# Permeation load of a squeezed O-ring

An O-ring between air and vacuum admits gas even when its contact faces are perfectly tight: gas dissolves in the rubber on the air side, diffuses through it and leaves on the vacuum side. For a ring of length $l$, cord diameter $d$ and fractional squeeze $s$, the equal-area rectangle model derived below gives the steady load

$$Q=\frac{4}{\pi}\,P\,l\,\Delta p\,(1-s)^2 ,$$

where $P$ is the permeability and $\Delta p$ the difference in partial pressure of the gas. The cord diameter cancels.

## Premises and conventions

1. **Geometry.** The mounted cord has a circular cross-section of diameter $d$ before the door closes. Two parallel metal faces then squeeze it to the height $h=(1-s)d$, with $0<s<1$. The length $l$ is measured along the centreline of the cord.
2. **Volume.** Squeezing changes neither the volume of the rubber nor the length $l$. The cross-sectional area is therefore conserved.
3. **Free sides.** The groove is wider than the squeezed cord. One side of the rubber touches air, the other touches vacuum, and each side sees a uniform partial pressure.
4. **Tight metal faces.** No gas crosses the metal, and none flows along the contact between metal and rubber.
5. **Transport.** Each gas dissolves in proportion to its partial pressure (Henry's law) and diffuses by Fick's law. Solubility and diffusivity are constant throughout the rubber, and the gases do not influence one another.
6. **Steady state.** The pressures have been constant long enough for the concentration profile to settle. The time this takes is derived below.

Gas quantities are expressed as pressure times volume at one fixed temperature $T$. The load $Q$ then has the unit Pa m³/s, and the number of molecules entering per second is $Q/(k_\mathrm{B}T)$. The concentration $c$ is the gas quantity per volume of rubber and has the unit Pa.

## Step 1: From solubility and diffusion to permeability

Henry's law at each free surface reads

$$c=S\,p ,$$

with a dimensionless solubility $S$ in the chosen units. Inside the rubber, define the equivalent pressure $p=c/S$. Fick's law for the flux density becomes

$$\mathbf j=-D\,\nabla c=-DS\,\nabla p=-P\,\nabla p,\qquad P=DS .$$

The permeability $P$ has the unit m²/s. In steady state no gas accumulates, so $\nabla\cdot\mathbf j=0$. Since $P$ is constant,

$$\nabla^2 p=0 .$$

The boundary conditions follow from premises 3 and 4. The equivalent pressure equals $p_\mathrm{a}$ on the air side and $p_\mathrm{v}$ on the vacuum side, and its normal derivative is zero on the metal faces. Write $\Delta p=p_\mathrm{a}-p_\mathrm{v}$.

## Step 2: The equal-area rectangle

Replace the squeezed cross-section by a rectangle of height $h$ and width $w$. Conservation of area requires

$$h\,w=\frac{\pi d^2}{4}.$$

With $h=(1-s)d$ this gives

$$w=\frac{\pi d^2}{4(1-s)d}=\frac{\pi d}{4(1-s)} .$$

Squeezing has two effects: it lowers the height available to the flow, and it lengthens the path from air to vacuum.

## Step 3: Flow through the rectangle

Consider a straight piece of cord. Let $x$ run across it from the vacuum side, $x=0$, to the air side, $x=w$. The linear profile

$$p(x)=p_\mathrm{v}+\Delta p\,\frac{x}{w}$$

has a zero second derivative, takes the required values on both sides, and has no gradient normal to the metal faces. It therefore satisfies the equation and all boundary conditions. The solution of Laplace's equation with these conditions is unique, so this is the pressure field in the rectangle.

The flux density toward the vacuum is $P\,\Delta p/w$. It crosses the area $l\,h$, hence

$$Q=P\,l\,\Delta p\,\frac{h}{w}.$$

Inserting $h$ and $w$ gives

$$Q=P\,l\,\Delta p\,(1-s)d\;\frac{4(1-s)}{\pi d}
=\frac{4}{\pi}\,P\,l\,\Delta p\,(1-s)^2 .$$

One factor $(1-s)$ comes from the reduced height and the other from the lengthened path. The diameter cancels because height and width both grow in proportion to $d$.

The relative sensitivity to squeeze is

$$\frac{1}{Q}\frac{\partial Q}{\partial s}=-\frac{2}{1-s}.$$

More squeeze lowers the load. If a thicker cord is put into a gap of unchanged height $h$, then $1-s=h/d$, and the load falls as $1/d^2$. Independence of diameter thus refers to a comparison at equal $s$.

## Step 4: What the rectangle says about a bulged cord

The sides of a squeezed cord can bulge. To compare such a profile with the rectangle, use the scaled pressure $u=(p-p_\mathrm{v})/\Delta p$, which is 0 on the vacuum side and 1 on the air side. The load of a straight cord with any cross-section can be written as

$$Q=P\,l\,\Delta p\,G,$$

where $G$ is the integral of the outward normal derivative of $u$ along the air-side edge of the cross-section. For the rectangle, $G=h/w$.

**Energy form.** Since $\nabla^2u=0$, the divergence theorem gives

$$\iint|\nabla u|^2\,dx\,dy=\oint u\,\frac{\partial u}{\partial n}\,d\sigma=G .$$

The metal faces contribute nothing because the normal derivative is zero there. The vacuum side contributes nothing because $u=0$ there.

**Independence of diameter.** Let the shape of the cross-section depend on $s$ alone, apart from its scale $d$. Enlarging all lengths by a factor $\lambda$ divides $|\nabla u|^2$ by $\lambda^2$ and multiplies the area element by $\lambda^2$. The value of $G$ is unchanged. The cancellation of $d$ therefore holds for every such shape, including bulged ones.

**Lower bound.** Let $y$ run from one metal face to the other, and let each line of constant $y$ cross the rubber in a single interval of width $w(y)$. Along that line $u$ rises from 0 to 1. The Cauchy–Schwarz inequality gives

$$1=\left(\int\frac{\partial u}{\partial x}\,dx\right)^2\le w(y)\int\left(\frac{\partial u}{\partial x}\right)^2dx .$$

Divide by $w(y)$, integrate over $y$, and add the non-negative contribution of $\partial u/\partial y$:

$$G\ge\int_0^h\frac{dy}{w(y)} .$$

A second use of the same inequality, with the area $A=\int_0^h w(y)\,dy=\pi d^2/4$, gives

$$h^2\le A\int_0^h\frac{dy}{w(y)}
\quad\Rightarrow\quad
G\ge\frac{h^2}{A}=\frac{4}{\pi}(1-s)^2 .$$

The right-hand side is the rectangle result. Among these profiles of equal height and area, the rectangle has the lowest load.

**Upper bound for a rounded profile.** Take as a model a flat middle part of width $b$ with a semicircle of diameter $h$ on each side. Conservation of area gives

$$bh+\frac{\pi h^2}{4}=\frac{\pi d^2}{4}
\quad\Rightarrow\quad
b=\frac{\pi d\,s(2-s)}{4(1-s)} .$$

Let $v$ be a continuous trial function with the same values as $u$ on the free sides and with finite energy. Write $v=u+g$, so that $g=0$ on those sides. The divergence theorem gives $\iint\nabla u\cdot\nabla g\,dx\,dy=0$, and therefore

$$\iint|\nabla v|^2\,dx\,dy=G+\iint|\nabla g|^2\,dx\,dy\ge G .$$

Choose $v=0$ in the vacuum-side semicircle, $v=1$ in the air-side semicircle, and a linear rise between them. Its energy is $bh/b^2=h/b$. Combining both bounds yields

$$\frac{4}{\pi}(1-s)^2\le G\le\frac{4}{\pi}\,\frac{(1-s)^2}{s(2-s)} .$$

For this rounded profile, the load is at least the rectangle value and at most that value divided by $s(2-s)$.

The plot below shows both bounds on $G$ for the rounded profile as functions of the squeeze; they hold for any cord diameter. Both fall as the cord is squeezed harder, and they draw together: the upper bound is 5.26 times the rectangle value at $s$ = 0.1, but only 1.33 times at $s$ = 0.5.

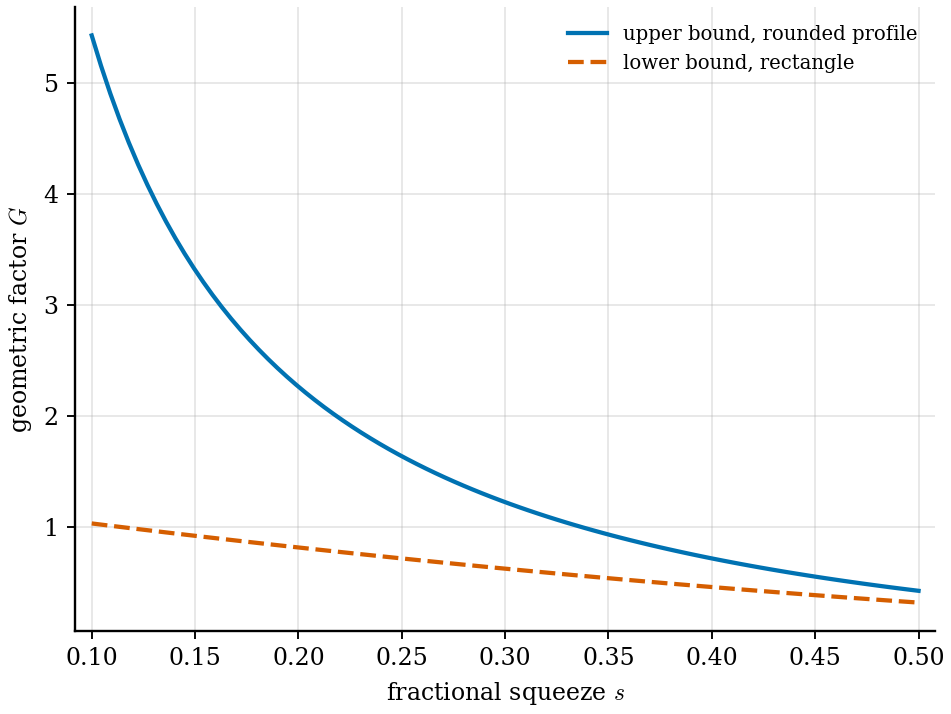

## Step 5: Effect of a curved centreline

Let a circular ring have the centreline radius $R>w/2$ and a rectangular cross-section centred on that radius. Its volume is $2\pi R\,hw$, so the width found in Step 2 still applies. The same radial flow $Q$ crosses every cylinder of area $2\pi r h$:

$$Q=2\pi r h\,P\left|\frac{dp}{dr}\right| .$$

Separating variables and integrating across the rubber gives

$$Q=\frac{2\pi hP\,\Delta p}{\ln\dfrac{R+w/2}{R-w/2}}
=\frac{\pi hP\,\Delta p}{\operatorname{artanh}\xi},\qquad \xi=\frac{w}{2R}.$$

The straight-cord formula with $l=2\pi R$ gives $2\pi R\,hP\,\Delta p/w=\pi hP\,\Delta p/\xi$. The ratio of the curved result to the straight one is therefore

$$\frac{Q_\mathrm{curved}}{Q_\mathrm{straight}}=\frac{\xi}{\operatorname{artanh}\xi}<1 .$$

The inequality follows from $\operatorname{artanh}\xi=\int_0^\xi dt/(1-t^2)>\xi$. As $\xi$ tends to zero, the ratio tends to 1.

## Step 6: Time to reach the steady load

The steady load does not depend on $d$ at fixed squeeze, but the time needed to reach it does. In the rectangle, the deviation of the concentration from its steady profile obeys

$$\frac{\partial c'}{\partial t}=D\frac{\partial^2c'}{\partial x^2},$$

with $c'=0$ at $x=0$ and $x=w$ once the outside pressures are constant. For an initial deviation that depends on $x$ alone, the solution is a sum of terms

$$\sin\!\left(\frac{n\pi x}{w}\right)\exp\!\left(-\frac{n^2\pi^2Dt}{w^2}\right),\qquad n=1,2,3,\dots$$

The term $n=1$ decays most slowly. Its time constant is

$$\tau=\frac{w^2}{\pi^2D}=\frac{d^2}{16\,D\,(1-s)^2}.$$

Doubling the cord diameter at fixed squeeze leaves the steady load unchanged and makes $\tau$ four times as long.

## Numerical illustration: door seal of a load lock

Consider the air-side door of a load lock for 300 mm wafers. The centreline of its fluoroelastomer seal is a rectangle of 360 mm by 60 mm, with corners rounded to a radius of 20 mm. The cord diameter is 5 mm and the fractional squeeze is 0.2. The door stays closed, with constant pressures, for many time constants $\tau$.

**Length.** The straight parts and the four quarter circles add up to

$$l=2(L_x-2R)+2(L_y-2R)+2\pi R ,$$

where $L_x$ and $L_y$ are the side lengths of the rectangle. This gives $l$ = 806 mm.

**Cross-section.** The squeezed height is $h$ = 4 mm and the equivalent width is $w$ = 4.91 mm. The geometric factor is $h/w=(4/\pi)(1-s)^2$ = 0.815.

**Gases.** The permeabilities in the table are assumed parameters of a model fluoroelastomer. The partial pressures specify the outside air, and those on the vacuum side are set to zero. Because the gases permeate independently, the formula applies to each one and the loads add.

| Gas | Air-side partial pressure (kPa) | Assumed $P$ (m²/s) | Load $Q$ (Pa m³/s) |
|---|---:|---:|---:|
| Nitrogen | 78 | 3 × 10⁻¹³ | 1.54 × 10⁻⁸ |
| Oxygen | 21 | 10⁻¹² | 1.38 × 10⁻⁸ |
| Water vapour | 1 | 4 × 10⁻¹¹ | 2.63 × 10⁻⁸ |
| Sum | 100 | | 5.54 × 10⁻⁸ |

In this model, water vapour supplies 47.4 % of the load from 1 % of the total air pressure. The product $P\,\Delta p$ sets each gas's share, since all three share the same geometric factor and length.

**Pressure in the load lock.** With an assumed effective pumping speed of 0.05 m³/s for every gas, the steady balance $Q=S_\mathrm{eff}\,p$ gives a seal contribution of 1.11 × 10⁻⁶ Pa to the chamber pressure. The gas is taken at the temperature $T$ used to define $Q$.

**Profile and corners.** For the rounded profile of Step 4, the straight-cord load lies between 5.54 × 10⁻⁸ and 1.54 × 10⁻⁷ Pa m³/s. For a complete rectangular-section ring with the corner radius, the curvature ratio of Step 5 is 0.9950.

**Changing the seal.** A cord of 7 mm at the same squeeze and centreline length has a height of 5.60 mm and a width of 6.87 mm. The ratio $h/w$ is again 0.815, so the rectangle model gives the same load. Raising the squeeze of the original cord to 0.3 multiplies the load by 0.766.

**Settling time.** For an assumed diffusivity of 10⁻¹¹ m²/s, the same for all three gases, the time constant is 67.8 h for the 5 mm cord and 133 h for the 7 mm cord, both at the original squeeze. The two cords have equal steady loads, but the thicker one takes longer to reach its steady load.